\section*{Frequency pulling by loop phase: what the high-$Q$ step leaves out}

\textbf{Lecturer.} An amplifier with excess phase $\varphi$ shifts the frequency of a high-$Q$ oscillator by
\begin{equation}
\frac{\delta f}{f_0}\approx\frac{\tan\varphi}{2Q}.
\label{rule}
\end{equation}
The model behind this rule is a single-mode cantilever with constant effective mass $m$, damping coefficient $c$ and stiffness $k$. Its deflection $x$ obeys
\begin{equation}
m\ddot x+c\dot x+kx=F ,\qquad \omega_0=2\pi f_0=\sqrt{k/m},\qquad Q=\frac{m\omega_0}{c}.
\label{motion}
\end{equation}
The amplifier senses the velocity and returns the force $F$. In steady state all quantities vary as $e^{i\omega t}$, and their complex amplitudes satisfy
\begin{equation}
F=G\,e^{i\varphi}\,i\omega x ,\qquad G>0,\qquad -\frac{\pi}{2}<\varphi<\frac{\pi}{2}.
\label{amp}
\end{equation}
A positive $\varphi$ means that the force leads the velocity. An amplitude control sets $G$ and leaves $\varphi$ unchanged, and $\varphi$ does not depend on frequency.

\textbf{Student.} My case is an air-damped polysilicon cantilever with a $Q$ of 100. Why should I accept a high-$Q$ rule there? I want to see the line in which high $Q$ is used.

\textbf{Lecturer.} Then we derive the frequency without it and watch for that line. Inserting (\ref{amp}) into (\ref{motion}) and dividing by $x$ gives
\begin{equation}
k-m\omega^2+i\omega c=i\omega G\cos\varphi-\omega G\sin\varphi .
\label{balance}
\end{equation}
The imaginary parts give $G\cos\varphi=c$: the in-phase part of the force cancels the damping. The real parts, with $G=c/\cos\varphi$, give
\begin{equation}
m\omega^2=k+\omega c\tan\varphi .
\label{stiff}
\end{equation}
The quadrature part of the force therefore acts as an added stiffness $\omega c\tan\varphi$. Now divide by $k=m\omega_0^2$ and write $r=\omega/\omega_0$. Since $\omega c/k=r/Q$,
\begin{equation}
r^2=1+\frac{r\tan\varphi}{Q}
\qquad\Longleftrightarrow\qquad
r-\frac1r=\frac{\tan\varphi}{Q}.
\label{loop}
\end{equation}

\textbf{Student.} So far nothing has been assumed about the size of $Q$.

\textbf{Lecturer.} Right. The assumption enters in the next line. Set $r=1+\delta$, so that $\delta=\delta f/f_0$. The left side of (\ref{loop}) becomes
\begin{equation}
r-\frac1r=\frac{\delta(2+\delta)}{1+\delta}=2\delta-\delta^2+\delta^3-\dots ,\qquad |\delta|<1 .
\label{expand}
\end{equation}
Keeping the term $2\delta$ and dropping the rest turns (\ref{loop}) into (\ref{rule}). That is the high-$Q$ step: the resonator's detuning is replaced by its tangent at $\omega_0$.

\textbf{Student.} You kept $\tan\varphi$ whole, though. If $\delta$ is small, shouldn't $\varphi$ be small too?

\textbf{Lecturer.} The two are separate. The tangent comes from the ratio of the quadrature force to the in-phase force, and (\ref{balance}) gives that ratio for every $\varphi$ in the stated interval. What has to be small is the combination
\begin{equation}
t=\frac{\tan\varphi}{2Q}.
\label{tdef}
\end{equation}
At a fixed $\varphi$, a large $Q$ makes $t$ small. At a fixed $Q$, a phase close enough to $\pm\pi/2$ makes $|t|$ as large as you like. So the premise to test is $|t|\ll1$, and the value of $Q$ by itself does not settle it.

\textbf{Student.} Then drop the premise. What is the first correction?

\textbf{Lecturer.} Equation (\ref{loop}) reads $r^2-2tr-1=0$. The product of its two roots is $-1$, so one root is positive and one is negative. The frequency ratio is the positive one:
\begin{equation}
r=t+\sqrt{1+t^2}.
\label{root}
\end{equation}
Expanding the square root for small $t$ gives
\begin{equation}
\frac{\delta f}{f_0}=r-1=t+\frac{t^2}{2}+O(t^4)
=\frac{\tan\varphi}{2Q}+\frac{\tan^2\varphi}{8Q^2}+O(t^4).
\label{corr}
\end{equation}
The first correction is $t^2/2$. Relative to the first-order pull it is $t/2$.

\textbf{Student.} How do I know that the terms behind it don't add up to something comparable?

\textbf{Lecturer.} Bound them together. Multiplying and dividing by the sum of the two quantities gives
\begin{equation}
1+\frac{t^2}{2}-\sqrt{1+t^2}
=\frac{t^4/4}{1+t^2/2+\sqrt{1+t^2}}\le\frac{t^4}{8},
\label{bound}
\end{equation}
because the denominator is at least 2. The left side is also non-negative. After the first correction, the remaining error in $\delta f/f_0$ therefore lies between $-t^4/8$ and zero.

\textbf{Student.} I can follow the algebra, but I don't see the mechanism. An added stiffness should enter through a square root, and the square root bends downward. Why is the correction positive?

\textbf{Lecturer.} There are two second-order effects, with opposite signs. First hold the added stiffness at the value it has at $\omega_0$. Then (\ref{stiff}) gives $r^2=1+2t$, and
\begin{equation}
\sqrt{1+2t}=1+t-\frac{t^2}{2}+\dots
\label{frozen}
\end{equation}
This is the downward bend you describe. But the added stiffness is $\omega c\tan\varphi$, which is proportional to the running frequency. Putting $r\approx1+t$ into the right side of $r^2=1+2tr$ gives
\begin{equation}
r=\sqrt{1+2t+2t^2+\dots}=1+t+\left(1-\frac12\right)t^2+\dots
\label{moving}
\end{equation}
The dependence on the running frequency contributes $+t^2$ and the square root contributes $-t^2/2$. Their sum is the $+t^2/2$ of (\ref{corr}).

\textbf{Student.} And for a phase lag?

\textbf{Lecturer.} Then $t$ is negative and the first-order pull is downward, while $t^2/2$ stays positive. The correction enlarges the upward pull of a lead and reduces the downward pull of an equal lag.

The full pull lies above the straight line of the high-$Q$ rule on both sides of $t=0$, and adding $t^2/2$ brings the approximation much closer to it. The plot shows $\delta f/f_0$ against $t$ for constant $c$; since $Q$ and $\varphi$ enter only through $t$, neither has to be fixed separately.

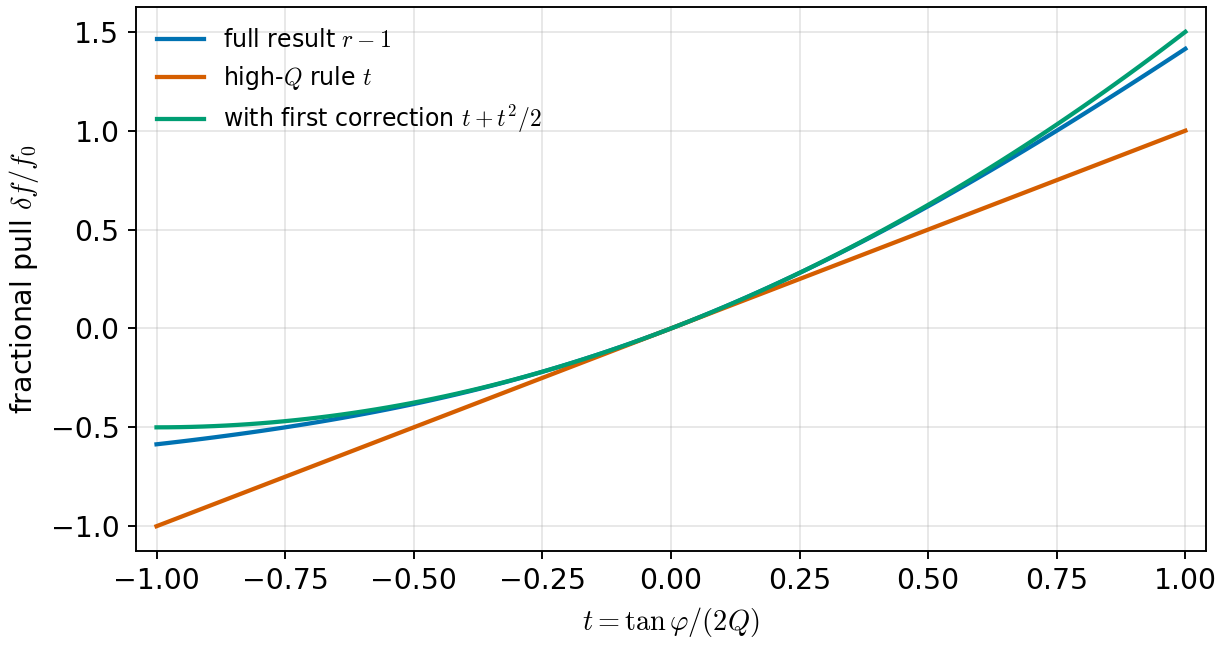

\textbf{Student.} Now the numbers for my cantilever.

\textbf{Lecturer.} We keep $Q=$ 100, and assume a resonance frequency $f_0$ of 100 kHz and excess phases of 30 and 60 degrees. The results belong to this model. In parts per million of $f_0$:

\begin{center}
\begin{tabular}{lrrr}
excess phase & $t$ & $t^2/2$ & $r-1$ from (\ref{root})\\
\hline
lead, 30 degrees & 2886.75 & 4.17 & 2890.92\\
lag, 30 degrees & -2886.75 & 4.17 & -2882.58\\
lead, 60 degrees & 8660.25 & 37.50 & 8697.75
\end{tabular}
\end{center}

At a lead of 30 degrees the first-order pull is 289 Hz and the correction is 0.417 Hz. The correction is 0.144 percent of the pull. The bound (\ref{bound}) limits what is still missing to 8.68 × 10⁻⁶ parts per million of $f_0$.

\textbf{Student.} That is a small share of the pull. At what phase would rule (\ref{rule}) miss by a fraction 0.01 of its own value?

\textbf{Lecturer.} Call that fraction $\varepsilon$ and take a lead, so $t>0$. The condition is $\sqrt{1+t^2}-1=\varepsilon t$. Moving the 1 to the right, squaring and dividing by $t$ gives
\begin{equation}
t=\frac{2\varepsilon}{1-\varepsilon^2},
\qquad
\tan\varphi=\frac{4Q\varepsilon}{1-\varepsilon^2},
\qquad 0<\varepsilon<1 .
\label{limit}
\end{equation}
For $\varepsilon=$ 0.01 and your $Q$ this is a lead of 76.0 degrees. The gain condition $G=c/\cos\varphi$ then asks for 4.12 times the gain needed at zero excess phase.

\textbf{Student.} I have another objection. When I pluck a damped cantilever, it rings below $\omega_0$. Shouldn't the oscillator show that shift even at $\varphi=0$? It would also be of order $1/Q^2$, and your correction has no such term.

\textbf{Lecturer.} Compare the two equations of motion. For the plucked cantilever $F=0$, and $x\propto e^{st}$ gives $s^2+s\omega_0/Q+\omega_0^2=0$. For $Q>1/2$ the ringing frequency is
\begin{equation}
\omega_{\mathrm d}=\omega_0\sqrt{1-\frac{1}{4Q^2}}
=\omega_0\left(1-\frac{1}{8Q^2}-\dots\right).
\label{ring}
\end{equation}
In the loop at $\varphi=0$ the amplifier supplies $F=c\dot x$. This cancels the damping force at every instant and leaves $m\ddot x+kx=0$, whose frequency is $\omega_0$. Equation (\ref{root}) agrees, since $t=0$ gives $r=1$.

\textbf{Student.} But suppose I take my value of $f_0$ from the ringing. Does the difference matter next to $t^2/2$?

\textbf{Lecturer.} It does. In your model the ringing frequency is offset from $f_0$ by -12.50 parts per million, against a correction of 4.17 at 30 degrees. To leading order the two magnitudes are $1/(8Q^2)$ and $\tan^2\varphi/(8Q^2)$, so they are equal at $|\varphi|=\pi/4$, and below that phase the ringing offset is the larger. If you want to resolve the correction, first convert the ringing frequency to $\omega_0$ with (\ref{ring}).

\textbf{Student.} Could some excess phase bring the loop down to the ringing frequency?

\textbf{Lecturer.} Put $r_{\mathrm d}=\omega_{\mathrm d}/\omega_0$ into (\ref{loop}). Since $r_{\mathrm d}^2-1=-1/(4Q^2)$,
\begin{equation}
\tan\varphi=Q\,\frac{r_{\mathrm d}^2-1}{r_{\mathrm d}}=-\frac{1}{4Q\,r_{\mathrm d}} .
\label{lag}
\end{equation}
That is a lag of 0.143 degrees for your $Q$.

\textbf{Student.} My readout gives deflection, not velocity. Does the correction change?

\textbf{Lecturer.} Let the amplifier return $F=K e^{i(\pi/2+\varphi)}x$ with $K>0$. The excess phase is now counted from a nominal lead of $\pi/2$. The imaginary parts give $K\cos\varphi=\omega c$, and the real parts give $m\omega^2=k+K\sin\varphi=k+\omega c\tan\varphi$. This is (\ref{stiff}) again, so (\ref{root}) and its correction carry over.

\textbf{Student.} What I care about in a frequency reference is drift. A constant pull can be calibrated away. Does the correction affect the drift?

\textbf{Lecturer.} Differentiate (\ref{root}) at constant $Q$ and $f_0$, with $dt/d\varphi=\sec^2\varphi/(2Q)$:
\begin{equation}
\frac{df}{f_0}=\left(1+\frac{t}{\sqrt{1+t^2}}\right)\frac{\sec^2\varphi}{2Q}\,d\varphi
=\left(1+t+\dots\right)\frac{\sec^2\varphi}{2Q}\,d\varphi .
\label{drift}
\end{equation}
The high-$Q$ rule gives the factor $\sec^2\varphi/(2Q)$, and the first correction multiplies it by $1+t$. For an assumed phase drift of 0.1 degrees about a lead of 30 degrees, the part linear in $d\varphi$ is 11.6 parts per million from the rule. The term $t$ adds 0.0336 parts per million.

\textbf{Student.} You divided by $f_0$. My counter is referred to the frequency at which the oscillator actually runs. Isn't $df/f$ the fractional drift I should quote?

\textbf{Lecturer.} That changes the correction. Dividing (\ref{drift}) by $r$, and using $1+t/\sqrt{1+t^2}=r/\sqrt{1+t^2}$, gives
\begin{equation}
\frac{df}{f}=\frac{1}{\sqrt{1+t^2}}\,\frac{\sec^2\varphi}{2Q}\,d\varphi
=\left(1-\frac{t^2}{2}+\dots\right)\frac{\sec^2\varphi}{2Q}\,d\varphi .
\label{logdrift}
\end{equation}
The term linear in $t$ has gone. For the same phase drift the correction now lowers the result by 4.85 × 10⁻⁵ parts per million. The drift formula is therefore closer to the full result when the drift is referred to the running frequency.

\textbf{Student.} Is there a reason for the cancellation, or is it luck?

\textbf{Lecturer.} It follows from a symmetry of (\ref{loop}). Replacing $r$ by $1/r$ reverses the sign of $r-1/r$, and so does replacing $\varphi$ by $-\varphi$. A lead and an equal lag thus give reciprocal frequency ratios. Hence $\ln r$ is an odd function of $t$, and (\ref{root}) gives it as
\begin{equation}
\ln r=\operatorname{arsinh}t=t-\frac{t^3}{6}+\dots
\label{log}
\end{equation}
An odd function has no $t^2$ term, so its derivative has no term linear in $t$.

\textbf{Student.} Then I could isolate the correction by running the loop twice, with a lead and with an equal lag.

\textbf{Lecturer.} Yes. Call the two frequencies $f_+$ and $f_-$. From (\ref{root}),
\begin{equation}
\frac{f_++f_-}{2}=f_0\sqrt{1+t^2},
\qquad
\sqrt{f_+f_-}=f_0 .
\label{means}
\end{equation}
The first-order pulls cancel in the arithmetic mean, and what remains above $f_0$ is $t^2/2$ to leading order. At 30 degrees that excess is 0.417 Hz. The geometric mean returns $f_0$ with no high-$Q$ step.

\textbf{Student.} One last doubt. My damping comes from air, and you took $c$ as constant. If $c$ changes with frequency, does your coefficient of one half survive?

\textbf{Lecturer.} It does not. Let $c(\omega)=c_0(\omega/\omega_0)^n$ and define $Q$ with $c_0$. Equation (\ref{stiff}) becomes $r^2=1+2t\,r^{1+n}$. Inserting $r\approx1+t$ on the right, as in (\ref{moving}), gives
\begin{equation}
r=1+t+\left(\frac12+n\right)t^2+\dots
\label{air}
\end{equation}
The first-order pull is unchanged, because at that order the damping is evaluated at $\omega_0$. The second-order coefficient does depend on $n$. With an assumed exponent $n=$ 0.5, the correction at a lead of 30 degrees becomes 8.33 parts per million instead of 4.17.

\textbf{Student.} So the rule uses the damping at one frequency, and the correction also uses its slope.

\textbf{Lecturer.} Yes. For constant $c$, dropping the high-$Q$ step adds $\tan^2\varphi/(8Q^2)$ to the fractional pull. In your model, at 30 degrees, that is 4.17 parts per million on top of a pull of magnitude 2886.75 parts per million.